SPIN AND CYCLOTRON SPLITTING IN THE TWO-BAND k·p MODEL

Conventions. The electron charge is −e with e > 0, the free-electron mass is m₀, and μ_B = eħ/2m₀. The kinetic momentum is π = p + eA, and B = B b with b a unit vector. The Pauli matrices τ act between the two doublets, σ within a doublet; σ labels Kramers partners, which need not be pure spin states. The superscript T means transpose. The cofactor matrix is cof V = (det V)(V⁻¹)ᵀ. The symbol g denotes a positive magnitude.

PROBLEM 1. Hamiltonian and masses

A crystal with inversion and time-reversal symmetry has two Kramers doublets of opposite parity at an inversion-invariant wave vector. Their energies are ±Δ, with Δ = Eg/2 > 0. Keep the k·p coupling between them and drop all other k-dependent terms. Find the general Hamiltonian and the band-edge mass tensor.

Solution. Momentum is odd under inversion, so it has no matrix elements within a doublet. The coupling is a 2×2 block W(k), linear in k.

Let Θ be the product of inversion and time reversal. It leaves k unchanged and Θ² = −1. Choose the basis u, Θu in each doublet. Invariance under Θ then requires

σ_y W* σ_y = W, hence W = w₀ + i w·σ, with w₀ and w real.

Separate SU(2) basis changes in the two doublets rotate the real four-vector (w₀, w) by any SO(4) rotation. As k runs through three dimensions, (w₀, w) runs through a space of at most three dimensions. A rotation therefore makes w₀ = 0 for every k. A phase change of one doublet removes the factor i:

H = Δ τ_z + τ_x (σ·ħVk).

Here V is a real 3×3 matrix of velocities, taken as invertible. Since τ_z and τ_x anticommute,

E² = Δ² + ħ² k·G·k, G = VᵀV.

Expanding the positive root at k = 0 gives E = Δ + ħ² k·G·k/(2Δ) + …, so the mass tensor is m = Δ G⁻¹. The valence band has the same masses with opposite curvature.

PROBLEM 2. The squared Hamiltonian in a field

Replace ħk by π in a uniform field, without adding a separate Zeeman term. Find H².

Solution. Put Π = Vπ and D = σ·Π. The cross terms cancel again:

H² = Δ² + D², D² = Π·Π + iσ·(Π×Π).

The components of π do not commute. From π = p + eA,

[π_x, π_y] = −iħeB_z and cyclic, or π×π = −iħeB.

A linear map carries a cross product with its cofactor matrix, so Π×Π = (cof V)(π×π). Therefore

D² = π·G·π + ħe σ·(cof V)B.

The first term is orbital. The second is a spin term that comes entirely from the commutator.

PROBLEM 3. Levels for any field direction

Find the spectrum of H and the number of states at each level.

Solution. Take the z axis along b. Then π_b = b·π commutes with π_x and π_y, and its value is p_b. Let G⊥ be the xy block of G and define

Λ = √(det G⊥) = √(b·(cof G)·b).

Completing the square in π_x and π_y shifts them by constants and leaves p_b² det G/Λ². In the principal axes of G⊥, with eigenvalues g₁ and g₂, the remaining form is X² + Y² with

|[X, Y]| = ħeB√(g₁g₂) = ħeBΛ.

This is an oscillator with eigenvalues (2n + 1)ħeBΛ, n = 0, 1, 2, …

For the spin term,

|(cof V)b|² = b·(cof V)ᵀ(cof V)·b = b·(cof G)·b = Λ².

Its eigenvalues are thus sħeBΛ with s = ±1. The same Λ sets the orbital and the spin terms. They commute, so their eigenvalues add:

D² → (2n + 1 + s)ħeBΛ + p_b² det G/Λ².

Now translate to masses. The band-edge orbital operator ½π·m⁻¹·π = π·G·π/(2Δ) has level spacing ħω_c, where

ω_c = eBΛ/Δ = eB/m_c, m_c = Δ/Λ = √(det m/(b·m·b)).

The longitudinal mass is m_b = b·m·b = ΔΛ²/det G. With j = n + ½ + s/2,

E = ±√(Eg²/4 + Eg[jħω_c + p_b²/(2m_b)]).

Counting, at fixed p_b and per orbital centre: j = 0 arises once, from n = 0, s = −1. Each j ≥ 1 arises twice, from (n = j, s = −1) and (n = j − 1, s = +1). The matrix τ_y anticommutes with H, so states pair at E and −E. Each band therefore has one j = 0 level and two coincident levels for each j ≥ 1.

At fixed p_b the j = 0 energy does not depend on B. At p_b = 0 it equals ±Δ.

PROBLEM 4. Equal splittings and the g factor

Compare the spin and cyclotron splittings, and express g through the masses.

Solution. Write E(n, s) for a conduction level at fixed p_b. Since j = n for s = −1 and j = n + 1 for s = +1,

E(n, +1) = E(n + 1, −1).

Subtract E(n, −1) from both sides:

E(n, +1) − E(n, −1) = E(n + 1, −1) − E(n, −1).

The left side is the spin splitting of orbital n; the right side is the cyclotron step from n to n + 1 at s = −1. They are equal for every direction of B, at any energy within the model. 

At p_b = 0 and B → 0 both splittings tend to ħω_c. Setting gμ_B B = ħeB/m_c gives

g = 2m₀/m_c.

For an axial mass tensor with masses m_l along the axis and m_t across it:

B along the axis: m_c = m_t, g_l = 2m₀/m_t.
B across the axis: m_c = √(m_l m_t), g_t = 2m₀/√(m_l m_t).

PROBLEM 5. A far-band term

Let B lie along the symmetry axis of an axial system and set p_b = 0. The in-plane coupling is D = v(σ_xπ_x + σ_yπ_y). Far bands add the term −(M/ħ²)(π_x² + π_y²)τ_z with M > 0. Their spin terms and the free-electron Zeeman term are set to zero. Find the levels and the ratio of the cyclotron to the spin splitting at the band edge.

Solution. Define the ladder operator a by π_x − iπ_y = √(2ħeB) a. The commutator of Problem 2 gives [a, a†] = 1 and π_x² + π_y² = 2ħeB(a†a + ½). Introduce two energies linear in B:

S = ħeBv²/Δ, γ = 2MeB/ħ.

S is the common splitting of the two-band model at the band edge, to first order in B. The coupling D links (n = j − 1, ↑) to (n = j, ↓) with strength √(2ΔSj). For j ≥ 1 the Hamiltonian separates into two 2×2 blocks.

Block 1, with ↑ in the upper doublet and ↓ in the lower:
diagonal Δ − γ(j − ½) and −Δ + γ(j + ½).

Block 2, with ↓ in the upper doublet and ↑ in the lower:
diagonal Δ − γ(j + ½) and −Δ + γ(j − ½).

Both have off-diagonal element √(2ΔSj). With

R_j = √((Δ − γj)² + 2ΔSj),

the energies are γ/2 ± R_j from block 1 and −γ/2 ± R_j from block 2. For γj < Δ the conduction levels are

E(n, ↑) = R_{n+1} + γ/2, E(n, ↓) = R_n − γ/2.

The unpaired conduction level is E(0, ↓) = Δ − γ/2. It now moves with B, and the coincidences at j ≥ 1 are split by γ.

For B → 0 at fixed j, R_j = Δ + j(S − γ) + O(B²). Hence

spin splitting: (S − γ) + γ = S,
cyclotron splitting: S − γ,
ratio: r = 1 − γ/S = 1 − 2MΔ/(ħ²v²) = 1 − MEg/(ħ²v²).

The far-band term leaves g = 2m₀v²/Δ unchanged and raises the cyclotron mass from Δ/v² to Δ/(v²r), for r > 0.

The ratio is one half when M = ħ²v²/(2Eg), that is, S = 2γ. Then R_j = Δ + γj without expansion, and E(n, ↑) = E(n + 2, ↓): the spin splitting spans two cyclotron steps.

PROBLEM 6. A model of bulk Bi₂Se₃

Apply Problem 5 with B = 10 T along the trigonal axis. The compiled band gap is 0.3 eV (Park 2016, temperature not stated). Assume that it is the separation Eg of two doublets of opposite parity at Γ. Further assumed parameters are v = 5 × 10⁵ m/s and M = 18 eV Å². Find the masses, g, the splittings and their ratio.

Solution. First check the band edge. In the plane k_z = 0,

E² = Δ² + (ħ²v² − 2ΔM)k² + M²k⁴.

The inputs satisfy 2ΔM < ħ²v², so the conduction minimum in this plane lies at Γ and the direct gap there is Eg.

Two-band part, M = 0:
m_c = Δ/v² = 0.106 m₀,
g = 2m₀/m_c = 19.0,
S = gμ_B B = 11.0 meV for both edge splittings to first order in B, so r = 1.

With the far-band term:
γ = 5.47 meV,
m_c = 0.210 m₀,
g = 19.0, as before,
r = 1 − γ/S = 0.501.

The value M = ħ²v²/(2Eg) that would give one half is 18.1 eV Å². The assumed M lies close to it.

The full levels of Problem 5 at this field, measured from Δ, are:

E(0, ↓) − Δ = −2.73 meV
E(1, ↓) − Δ = 2.77 meV
E(0, ↑) − Δ = 8.234 meV
E(2, ↓) − Δ = 8.263 meV

The spin splitting of n = 0 is 11.0 meV. The first cyclotron step is 5.50 meV. Their ratio is 0.501, and E(0, ↑) lies 0.0283 meV below E(2, ↓).

The level E(0, ↑) coincides with E(1, ↓) at M = 0 and meets E(2, ↓) at M = 18.1 eV Å², marked by the vertical line. The curves show these four conduction levels, measured from Δ, against M at p_b = 0, with B = 10 T, Eg = 0.3 eV and v = 5 × 10⁵ m/s held fixed.

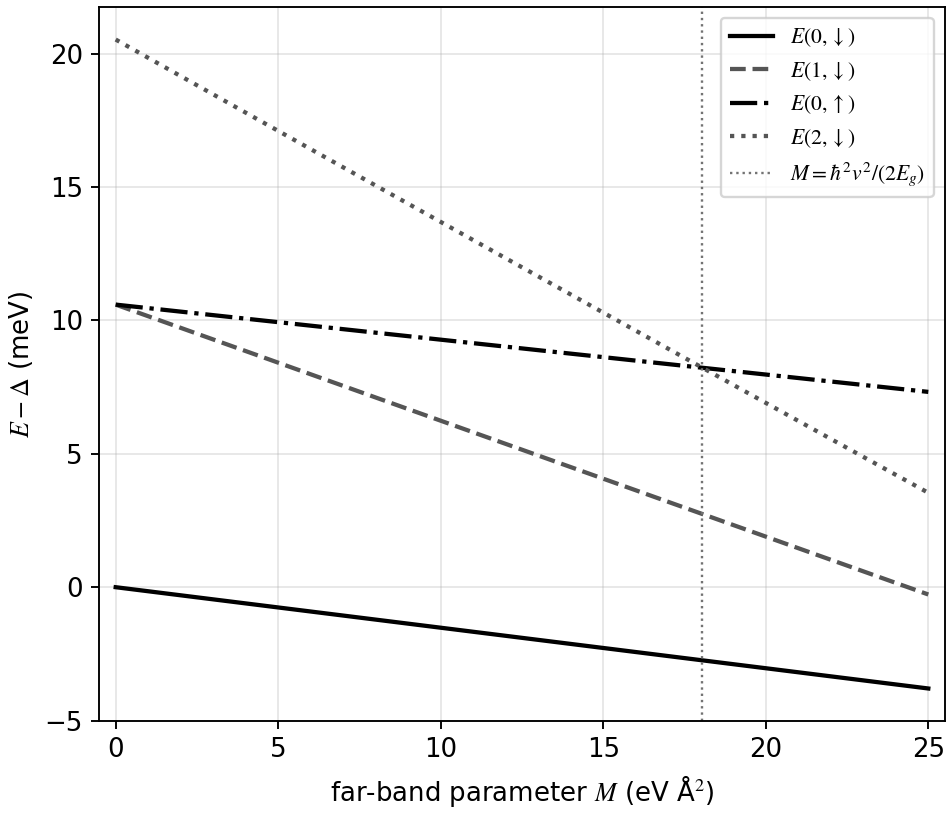

In this model the far-band term therefore reduces the cyclotron-to-spin ratio from one to about one half. It does so by raising the cyclotron mass at fixed g. The masses, g and the ratio follow from the assumed v, M and identification of the gap; they are results of the model.